## Inferring diffusivity and bulk concentration from a floor transient

**Problem.** Nickel is plated from Ni²⁺ at the floor of a mould of depth $L=$ 200 µm. At $t=0$ a constant current density of magnitude $i=$ 20 mA/cm² is switched on. The readings of the floor concentration below were made for this exercise and rounded to whole mol/m³.

| Reading | Time (s) | Floor concentration (mol/m³) |
|---|---:|---:|
| 1 | 10 | 811 |
| 2 | 40 | 698 |
| 3 | 120 | 654 |

The errors of the readings are independent, with standard deviation $\sigma=$ 2 mol/m³, rounding included. Infer the diffusivity $D$ and the bulk concentration $c_0$ from readings 1 and 3, derive their errors, and test the model with reading 2.

The premises are one-dimensional diffusion with constant $D$, no migration or convection inside the mould, a uniform initial concentration $c_0$, and a mouth held at $c_0$. All the current reduces Ni²⁺, so $n=2$, and the floor stays fixed. The values of $L$, $i$ and the times are taken as exact.

### The floor transient

Let $x$ run from the floor, $x=0$, to the mouth, $x=L$. Write $c=c_0-u$ and $J=i/(nF)$, with $F$ the Faraday constant. Then

$$
u_t=Du_{xx},\qquad -Du_x(0,t)=J,\qquad u(L,t)=0,\qquad u(x,0)=0.
$$

The steady solution is $u_s=J(L-x)/D$. The difference $w=u_s-u$ obeys the diffusion equation with $w_x(0,t)=0$ and $w(L,t)=0$, so it expands in $\cos(m\pi x/2L)$ with $m$ odd and positive. Its initial coefficients are

$$
\frac{2J}{LD}\int_0^L(L-x)\cos\frac{m\pi x}{2L}\,dx=\frac{8JL}{\pi^2m^2D}.
$$

Each mode decays as $e^{-m^2t/\tau}$, where $\tau=4L^2/(\pi^2D)$ is the slowest relaxation time. At the floor, $c(0,t)=c_0-P(t)$ with

$$
P(t)=B\left[1-\frac{8}{\pi^2}\sum_{m\,\mathrm{odd}}\frac{e^{-m^2t/\tau}}{m^2}\right],\qquad B=\frac{JL}{D}=\frac{iL}{nFD}.
$$

Since $\sum_{m\,\mathrm{odd}}m^{-2}=\pi^2/8$, the drop $P$ starts from zero.

### Solving for the two parameters

Subtracting the readings removes $c_0$. Differentiating $P$ with respect to time and integrating between the readings gives

$$
c_1-c_3=P(t_3)-P(t_1)=\frac{2J}{L}\int_{t_1}^{t_3}\sum_{m\,\mathrm{odd}}e^{-m^2\pi^2Ds/(4L^2)}\,ds.
$$

Every term on the right decreases as $D$ increases. The right side tends to infinity as $D\to0$ and to zero as $D\to\infty$. A positive difference of readings therefore fixes one value of $D$.

With $y=t_3/\tau$, the equation becomes

$$
\frac1y\sum_{m\,\mathrm{odd}}\frac{e^{-m^2yt_1/t_3}-e^{-m^2y}}{m^2}
=\frac{L(c_1-c_3)}{2Jt_3}.
$$

The right side is 0.1262, and the root is $y=$ 5.136. Hence

- $D=4L^2y/(\pi^2t_3)=$ 6.94 × 10⁻¹⁰ m²/s
- $\tau=t_3/y=$ 23.4 s
- $c_0=c_1+P(t_1)=$ 951 mol/m³

### How the errors carry through

Define the sensitivity $S(t)=-D\,\partial P/\partial D$ at fixed $t$. Differentiation of the series gives

$$
S(t)=P(t)-\frac{8B}{\pi^2}\frac{t}{\tau}\sum_{m\,\mathrm{odd}}e^{-m^2t/\tau}.
$$

With $S_j=S(t_j)$, small errors obey $\delta c_j=\delta c_0+S_j\,\delta D/D$. Solving this pair for readings 1 and 3 yields

$$
\frac{\delta D}{D}=\frac{\delta c_3-\delta c_1}{S_3-S_1},\qquad
\delta c_0=\frac{S_3\,\delta c_1-S_1\,\delta c_3}{S_3-S_1}.
$$

For independent reading errors, to first order,

$$
\frac{\sigma_D}{D}=\frac{\sqrt2\,\sigma}{S_3-S_1},\qquad
\sigma_{c_0}=\sigma\frac{\sqrt{S_1^2+S_3^2}}{S_3-S_1}.
$$

Here $S_1=$ 70.6 mol/m³ and $S_3=$ 290 mol/m³. The standard deviations are 8.9 × 10⁻¹² m²/s for $D$, or 1.3 %, and 2.7 mol/m³ for $c_0$. Since $\tau\propto1/D$, its fractional error to first order equals that of $D$, which gives 0.30 s.

The two inferred parameters share the reading errors. Their correlation coefficient is

$$
\rho=-\frac{S_1+S_3}{\sqrt{2(S_1^2+S_3^2)}},
$$

with the value −0.85. An overestimate of $D$ thus tends to accompany an underestimate of $c_0$.

### Testing the model with reading 2

The inferred parameters predict $c_0-P(t_2)=$ 696.3 mol/m³. With $w_2=(S_2-S_1)/(S_3-S_1)$, the error of this prediction is

$$
\delta c_0+S_2\frac{\delta D}{D}=(1-w_2)\,\delta c_1+w_2\,\delta c_3.
$$

Reading 2 has its own independent error, so the residual, reading minus prediction, has standard deviation

$$
\sigma_r=\sigma\sqrt{1+(1-w_2)^2+w_2^2}.
$$

The residual is 1.7 mol/m³ and $\sigma_r=$ 2.4 mol/m³. The residual is smaller in magnitude than its standard deviation, so reading 2 is consistent with the model at that level.

Time $t$ runs along a logarithmic axis in the plot of the floor concentration $c_0-P(t)$, with $L=$ 200 µm, $i=$ 20 mA/cm², $D=$ 6.94 × 10⁻¹⁰ m²/s and $c_0=$ 951 mol/m³ held fixed. The curve passes through readings 1 and 3, from which $D$ and $c_0$ were inferred, and reading 2, which was not used for them, lies almost on it.

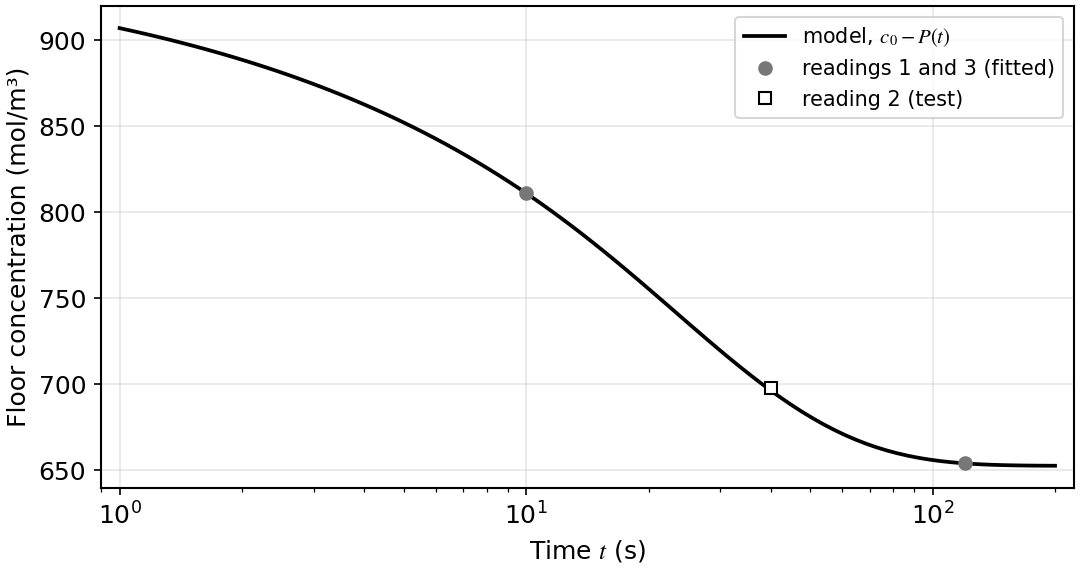

